Dear colleague,

In hydrogen the wavenumber of Lyman β is the sum of the wavenumbers of Lyman α and Balmer α, because the three lines are the three differences that can be formed from three terms. I derive the terms here for a one-electron atom of any nuclear charge. From them I obtain the series limits, the spacing of adjacent lines, the condition for two series to overlap, and the coincidences of lines, both within one spectrum and between hydrogen and a one-electron ion.

## Premises and conventions

The results hold under four premises.

1. The atom consists of an electron, of mass $m_e$ and charge $-e$, and a nucleus, of mass $M$ and charge $+Ze$, with $Z$ a positive integer. Both are point particles, and their spins are left out.
2. The two particles obey the nonrelativistic Schrödinger equation with their Coulomb attraction as the potential. There is no external field, and the radiation field causes transitions without shifting or broadening the levels.
3. A line is emitted when the atom passes from a bound level to a lower one, and the photon takes the whole difference of internal energy. Recoil and Doppler shifts are left out.
4. Where I ask which states a line connects, the transitions are electric-dipole transitions.

I use SI units, with $h=2\pi\hbar$ the Planck constant and $c$ the speed of light. The internal energy $E$ is zero when electron and nucleus are at relative rest and infinitely far apart, so bound levels have $E<0$. The *term* of a level is the positive quantity $T=-E/hc$. The position of a line is its vacuum wavenumber $\sigma=1/\lambda$, where $\lambda$ is the vacuum wavelength.

I write $\sigma(n,m)$ for the line between a lower level $n$ and an upper level $m$, with the lower level first. *Series* $n$ is the set of all lines with lower level $n$. The series $n=1,2,3,4$ are named Lyman, Balmer, Paschen and Brackett, and the letters α and β denote $m=n+1$ and $m=n+2$. By hydrogen I mean $Z=1$ with $M$ equal to the proton mass $m_p$.

## 1. The terms

By premises 1 and 2 the Hamiltonian is

$$H=\frac{\mathbf p_e^2}{2m_e}+\frac{\mathbf p_N^2}{2M}-\frac{Ze^2}{4\pi\varepsilon_0|\mathbf r_e-\mathbf r_N|},$$

where the subscripts $e$ and $N$ label electron and nucleus. Introduce the relative coordinate $\mathbf r=\mathbf r_e-\mathbf r_N$ and the centre of mass, with conjugate momenta $\mathbf p$ and $\mathbf P$. The chain rule gives $\mathbf p_e=\mathbf p+m_e\mathbf P/(m_e+M)$ and $\mathbf p_N=-\mathbf p+M\mathbf P/(m_e+M)$. In the kinetic energy the two cross terms are $\pm\,\mathbf p\cdot\mathbf P/(m_e+M)$ and cancel, leaving

$$H=\frac{\mathbf P^2}{2(m_e+M)}+\frac{\mathbf p^2}{2\mu}-\frac{Ze^2}{4\pi\varepsilon_0 r},\qquad \mu=\frac{m_eM}{m_e+M}. \tag{1}$$

The first part is the free motion of the whole atom. It commutes with the rest, whose eigenvalues are the internal energies $E$.

The potential is central, so the internal eigenfunctions can be taken as $u(r)/r$ times a spherical harmonic of degree $l$. The radial function obeys

$$-\frac{\hbar^2}{2\mu}\frac{d^2u}{dr^2}+\left[\frac{\hbar^2l(l+1)}{2\mu r^2}-\frac{Ze^2}{4\pi\varepsilon_0r}\right]u=Eu,$$

with $u(0)=0$ and $u$ square integrable. For $E<0$ define a positive $\kappa$, a scaled radius $\rho$ and a pure number $\eta$ by

$$E=-\frac{\hbar^2\kappa^2}{2\mu},\qquad \rho=2\kappa r,\qquad \eta=\frac{\mu Ze^2}{4\pi\varepsilon_0\hbar^2\kappa}. \tag{2}$$

Dividing the radial equation by $-2\hbar^2\kappa^2/\mu$ and rearranging gives

$$\frac{d^2u}{d\rho^2}=\left[\frac14-\frac{\eta}{\rho}+\frac{l(l+1)}{\rho^2}\right]u.$$

Near the origin the two solutions behave as $\rho^{l+1}$ and $\rho^{-l}$, and the condition $u(0)=0$ selects the first. Put $u=\rho^{l+1}e^{-\rho/2}w(\rho)$. The derivatives of the prefactor cancel the centrifugal term and the constant $1/4$, and there remains

$$\rho\frac{d^2w}{d\rho^2}+(2l+2-\rho)\frac{dw}{d\rho}+(\eta-l-1)w=0.$$

Insert the power series $w=\sum_{q\ge0}b_q\rho^q$ with $b_0\ne0$. The coefficient of each power $\rho^q$ must vanish, which requires

$$b_{q+1}=\frac{q+l+1-\eta}{(q+1)(q+2l+2)}\,b_q. \tag{3}$$

Suppose the series does not break off. Then $q\,b_{q+1}/b_q$ tends to 1. From some $q$ onward the coefficients have one sign, and their ratio exceeds $3/[4(q+1)]$, which is the ratio of successive coefficients of $e^{3\rho/4}$. Apart from a polynomial, $|w|$ is then at least a constant multiple of $e^{3\rho/4}$, so $|u|$ grows at least as fast as $e^{\rho/4}$ and cannot be normalised.

A bound state therefore needs the numerator in (3) to vanish at some integer $q\ge0$. Conversely, when it vanishes, $w$ is a polynomial and $u$ is square integrable. The condition is that $\eta=q+l+1$ be a positive integer $n$, and for given $n$ it can be met with $l=0,1,\dots,n-1$. Solving the last of (2) for $\kappa$ and inserting it in the first gives $E_n=-\mu Z^2e^4/(8\varepsilon_0^2h^2n^2)$. The terms are

$$T_n=\frac{R_MZ^2}{n^2},\qquad R_M=\frac{R_\infty}{1+m_e/M},\qquad R_\infty=\frac{m_ee^4}{8\varepsilon_0^2h^3c}. \tag{4}$$

The term does not depend on $l$, so the single index $n$ labels a level. The nuclear charge and mass enter through the common factor $R_MZ^2$, so the ratio of any two terms of one atom is independent of both.

## 2. The combination rule

By premise 3 the photon energy is $hc\,\sigma(n,m)=E_m-E_n$. With (4) this is the Rydberg formula,

$$\sigma(n,m)=T_n-T_m=R_MZ^2\left(\frac1{n^2}-\frac1{m^2}\right),\qquad m>n. \tag{5}$$

Take any three levels $i<j<k$. Subtracting and adding the middle term gives $T_i-T_k=(T_i-T_j)+(T_j-T_k)$, which is the Ritz combination rule,

$$\sigma(i,k)=\sigma(i,j)+\sigma(j,k). \tag{6}$$

If you work with wavelengths, it is their reciprocals that add, and (6) becomes

$$\lambda(i,k)=\frac{\lambda(i,j)\,\lambda(j,k)}{\lambda(i,j)+\lambda(j,k)}. \tag{7}$$

The step to (6) did not use the form $1/n^2$. It used the fact that each level has one term, the same in every line in which the level takes part.

The converse holds as well. Suppose you have assigned a wavenumber to every pair among $N$ levels, and that these wavenumbers obey (6). Choose $T_1$ freely and set $T_k=T_1-\sigma(1,k)$ for $k>1$. Then (6) with $i=1$ gives $\sigma(j,k)=\sigma(1,k)-\sigma(1,j)=T_j-T_k$. The combination rule is thus equivalent to the existence of terms.

Of the $N(N-1)/2$ lines, the $N-1$ that end on the lowest level fix all the others. This leaves you $(N-1)(N-2)/2$ independent checks. For $N=3$ there is one, and it is the relation between Lyman β, Lyman α and Balmer α. Adding a constant to every term changes no line, so these checks leave the zero of the term scale open.

## 3. Series limits and the spacing of lines

Fix $n$ and let $m$ increase. Since $T_m$ falls steadily to zero, $\sigma(n,m)$ rises steadily, and

$$\lim_{m\to\infty}\sigma(n,m)=T_n=\frac{R_MZ^2}{n^2}. \tag{8}$$

The series limit is the term of the lower level, and it fixes the constant that the combination rule left open. By our choice of zero, $hcT_n$ is the least energy that removes the electron from level $n$. No line of the series reaches the limit, but every interval that extends downward from it contains infinitely many of them.

The line of lowest wavenumber in the series is its α line. I denote its wavenumber by $\Delta_n$:

$$\Delta_n=T_n-T_{n+1}=R_MZ^2\,\frac{2n+1}{n^2(n+1)^2}. \tag{9}$$

All lines of series $n$ therefore lie in the interval $\Delta_n\le\sigma<T_n$, which I call the *span* of the series.

The same quantity gives the distance between neighbouring lines. By (6),

$$\sigma(n,m+1)-\sigma(n,m)=\sigma(m,m+1)=\Delta_m. \tag{10}$$

The lower level has dropped out. You will find the same interval between the lines from upper levels $m$ and $m+1$ in every series that contains both, and that interval is itself the wavenumber of the α line of series $m$.

To see how the spacing falls, write the difference of terms as an integral:

$$\Delta_m=\int_m^{m+1}\frac{2R_MZ^2}{x^3}\,dx.$$

The integrand decreases with $x$, so $\Delta_m$ decreases with $m$ and lies between $2R_MZ^2/(m+1)^3$ and $2R_MZ^2/m^3$. Dividing (9), written for the index $m$, by the upper bound gives $m(2m+1)/[2(m+1)^2]$. Since $2(m+1)^2-m(2m+1)=3m+2$, this can be written

$$\Delta_m=\frac{2R_MZ^2}{m^3}\left[1-\frac{3m+2}{2(m+1)^2}\right]. \tag{11}$$

The subtracted fraction is positive and smaller than $3/[2(m+1)]$, because $3m+2<3(m+1)$. The bracket therefore tends to 1, and the spacing of adjacent terms, and of adjacent lines, approaches $2R_MZ^2/m^3$ from below.

## 4. When series overlap

I say that two series overlap when their spans share an interval. Take series $n$ and a later series $n'>n$. Both ends of a span decrease with the series index, so $\Delta_{n'}<\Delta_n$ and $T_{n'}<T_n$. The common part of the two spans is then $\Delta_n\le\sigma<T_{n'}$, and it exists if and only if

$$T_{n'}>\Delta_n. \tag{12}$$

In words, the limit of the later series must lie above the α line of the earlier one. When it does, infinitely many lines of the later series lie above that α line, since they accumulate at their limit.

For neighbouring series, $n'=n+1$, the difference between the two sides of (12) is

$$W_n=T_{n+1}-\Delta_n=2T_{n+1}-T_n=R_MZ^2\,\frac{2n^2-(n+1)^2}{n^2(n+1)^2}. \tag{13}$$

A positive $W_n$ is the width of the overlap, and a negative one is minus the width of the gap between the spans. The numerator equals $(n-1)^2-2$, which for $n\ge1$ is positive when $n>1+\sqrt2$. This threshold lies between 2 and 3. Hence series $n+1$ overlaps series $n$ if and only if

$$2n^2>(n+1)^2,\qquad\text{that is,}\qquad n\ge3. \tag{14}$$

The factor $R_MZ^2$ has cancelled, so the threshold is the same for every one-electron atom under our premises.

The first three values of $W_n/(R_MZ^2)$ are $-1/2$, $-1/36$ and $+1/72$. A gap separates the Lyman series from the Balmer series, and another separates the Balmer series from the Paschen series. All later limits lie lower still, so neither the Lyman nor the Balmer series overlaps any other. Paschen and Brackett form the first overlapping pair.

For general $n'$, inserting (4) and (9) in (12) and taking the square root gives

$$n'<Q_n,\qquad Q_n=\frac{n(n+1)}{\sqrt{2n+1}}. \tag{15}$$

The values of $Q_1$ to $Q_4$ are 1.15, 2.68, 4.54 and 6.67. Among the later series, series 3 thus overlaps series 4 and no other, while series 4 overlaps series 5 and 6. Because $2n+1<2(n+1)$, we have $Q_n>n\sqrt{(n+1)/2}$. The difference $Q_n-n$, and with it the number of later series that overlap series $n$, grows without bound.

The curve of the α line, $\Delta_n$, falls more steeply than those of the limits, so it drops below $T_{n+1}$ at $n=1+\sqrt2$ and below $T_{n+2}$ between $n=3$ and $n=4$. I have drawn these wavenumbers for hydrogen on a logarithmic axis, treating $n$ as continuous. At each integer $n$ the span of the series reaches from $\Delta_n$ up to $T_n$, and a later limit that you find inside it belongs to an overlapping series.

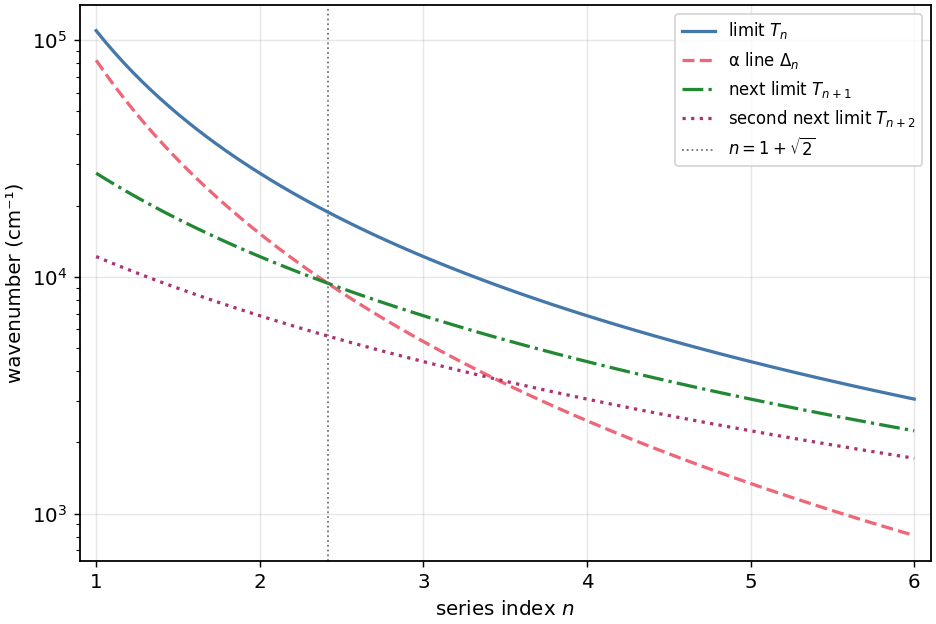

We can also say which lines lie in an overlap. Every line of series $n$ is at or above $\Delta_n$, and so above $\Delta_{n'}$. The line $(n,m)$ therefore falls in the span of series $n'$ when $T_n-T_m<T_{n'}$. This reads $1/m^2>1/n^2-1/n'^2$, or

$$m<\frac{nn'}{\sqrt{n'^2-n^2}}. \tag{16}$$

## 5. Coincidences within one spectrum

Two different lines of one series cannot coincide, because $\sigma(n,m)$ increases strictly with $m$. Two lines $(n,m)$ and $(n',m')$ with $n<n'$ coincide when $T_n-T_m=T_{n'}-T_{m'}$. After cancelling $R_MZ^2$, the condition is

$$\frac1{m'^2}=\frac1{n'^2}-\frac1{n^2}+\frac1{m^2}. \tag{17}$$

A coincidence requires that the two series overlap, that $m$ satisfy (16), and that the $m'$ found from (17) be an integer. For a given $n$, conditions (15) and (16) leave finitely many cases, so you can settle the question by listing them.

For $n=1$ and $n=2$ there is no overlap and hence no case. For $n=3$ and $n=4$ the overlapping pairs $(n,n')$ are $(3,4)$, $(4,5)$ and $(4,6)$. For these the bound in (16) is 4.54, 6.67 and 5.37, respectively, which leaves four cases.

| Line $(n,m)$ | Later series $n'$ | $m'$ required by (17) |
|---|---|---|
| $(3,4)$ | 4 | 8.485 |
| $(4,5)$ | 5 | 7.559 |
| $(4,6)$ | 5 | 13.765 |
| $(4,5)$ | 6 | 13.765 |

None of the required values is an integer. The first row shows, for instance, that Paschen α falls between the Brackett lines $(4,8)$ and $(4,9)$. It follows that no line of the first four series coincides with any other line of the same atom.

In series 5 a coincidence does occur. Since $7^2+1=2\cdot5^2$ and $35=5\cdot7$,

$$\frac1{5^2}+\frac1{35^2}=\frac{7^2+1}{5^2\cdot7^2}=\frac2{7^2},$$

and rearranging gives $\sigma(5,7)=\sigma(7,35)$. Multiplying all four indices by one positive integer divides both wavenumbers by its square and preserves the equality. The spectrum therefore contains infinitely many coincident pairs, and for such a pair the wavenumber does not tell you which transition took place.

## 6. Coincidences between an ion and hydrogen

Let the ion have nuclear charge $Z$ and nuclear mass $M$, and write $R_{\rm H}$ for $R_M$ at $M=m_p$. Because $Z$ is an integer, the ion has a level of index $Zn$ for every hydrogen level $n$. By (4) its term is $R_MZ^2/(Zn)^2=R_M/n^2$, in which the charge has cancelled. Taking the difference of two such terms,

$$\sigma_{\rm ion}(Zn,Zm)=R_M\left(\frac1{n^2}-\frac1{m^2}\right)=\frac{R_M}{R_{\rm H}}\,\sigma_{\rm H}(n,m). \tag{18}$$

Every hydrogen line thus has a partner in the spectrum of the ion, at a wavenumber that differs by the ratio of the two Rydberg constants. Write this ratio as $1+\delta$. From (4),

$$\delta=\frac{1+m_e/m_p}{1+m_e/M}-1=\frac{m_e}{m_p}\,\frac{M-m_p}{M+m_e}. \tag{19}$$

For $M>m_p$ the last fraction lies between 0 and 1, so $0<\delta<m_e/m_p$. You will find the ion's line on the high-wavenumber side of the hydrogen line, displaced by the same fraction $\delta$ for every pair, and its wavelength is the hydrogen wavelength divided by $1+\delta$. The two lines would coincide if the nuclear masses were equal. With $Z=1$, the same two equations give the shift between the isotopes of hydrogen.

The correspondence does not use up the lines of the ion. In its series $Zn$ the upper index runs through all integers above $Zn$, while the partners of hydrogen series $n$ take the multiples of $Z$. Between two successive partners there are therefore $Z-1$ further lines, which have no counterpart in that hydrogen series.

For $\mathrm{Li}^{2+}$, with $Z=3$, the partners of Lyman α, Balmer α and Lyman β are the lines $(3,6)$, $(6,9)$ and $(3,9)$. All three carry the same factor $1+\delta$, and by (6) the first two again add up to the third.

## 7. Which states enter the hydrogen sum

So far a level has been labelled by $n$. Premise 4 lets us name the states, with s, p and d standing for $l=0,1,2$. The dipole operator of hydrogen, $-e\mathbf r$, is a vector and is odd under inversion, while a state has parity $(-1)^l$. The electric-dipole selection rule is therefore that $l$ changes by one unit.

The level $n=1$ consists of 1s, so Lyman α is $2p\to1s$ and Lyman β is $3p\to1s$. For Balmer α the rule allows three components: $3s\to2p$, $3d\to2p$ and $3p\to2s$. None of them leads from 3p to 2p. More generally, three dipole transitions cannot form a closed triangle among three states of definite parity, because each reverses the parity and three reversals do not restore it.

To see what the sum then rests on, give each state its own term $T_{nl}$ for a moment. Let the Balmer component be $3l\to2l'$, and let $D$ be the wavenumber of Lyman β minus those of Lyman α and that component:

$$D=(T_{1s}-T_{3p})-(T_{1s}-T_{2p})-(T_{2l'}-T_{3l}).$$

The ground term cancels, and

$$D=(T_{3l}-T_{3p})+(T_{2p}-T_{2l'}). \tag{20}$$

For the three components, in the order given, $D$ equals $T_{3s}-T_{3p}$, $T_{3d}-T_{3p}$ and $T_{2p}-T_{2s}$. Each is a difference between terms of equal $n$ and different $l$, and each vanishes by (4). When you compare Lyman β with the sum of the other two lines, you are therefore testing the existence of terms together with their independence of $l$.

## 8. Lyman β as Lyman α plus Balmer α

Take $Z=1$ and $M=m_p$. The numbers that follow are those of the model defined by the premises, computed from the fundamental constants. With $R_\infty$ = 109737.32 cm⁻¹ and $m_e/m_p$ = 5.44617 × 10⁻⁴, equation (4) gives $R_{\rm H}$ = 109677.58 cm⁻¹.

The first three terms are $T_1$ = 109677.58 cm⁻¹, $T_2$ = 27419.40 cm⁻¹ and $T_3$ = 12186.40 cm⁻¹. By (8) they are also the Lyman, Balmer and Paschen limits. Their three differences are the lines in the table.

| Line | $(n,m)$ | $\sigma/R_{\rm H}$ | $\sigma$ (cm⁻¹) | Vacuum wavelength (nm) |
|---|---|---|---|---|
| Lyman α | $(1,2)$ | $3/4$ | 82258.19 | 121.568 |
| Balmer α | $(2,3)$ | $5/36$ | 15233.00 | 656.470 |
| Lyman β | $(1,3)$ | $8/9$ | 97491.19 | 102.573 |

By (13), Lyman α lies 54838.79 cm⁻¹ above the Balmer limit, and Balmer α lies 3046.60 cm⁻¹ above the Paschen limit. None of the three lines falls within the span of another series, so you can assign each from its wavenumber. By (10), the wavenumber of Balmer α is also the spacing $\Delta_2$ of the first two Lyman lines.

In units of $R_{\rm H}$ the combination rule reads

$$\frac34+\frac5{36}=\frac{27+5}{36}=\frac89,$$

so the three wavenumbers stand in the ratio $27:5:32$. In numbers, Lyman α plus Balmer α is

82258.19 cm⁻¹ + 15233.00 cm⁻¹ = 97491.19 cm⁻¹,

which is the wavenumber of Lyman β. Equation (7) turns the wavelengths 121.568 nm and 656.470 nm into 102.573 nm, the wavelength of Lyman β.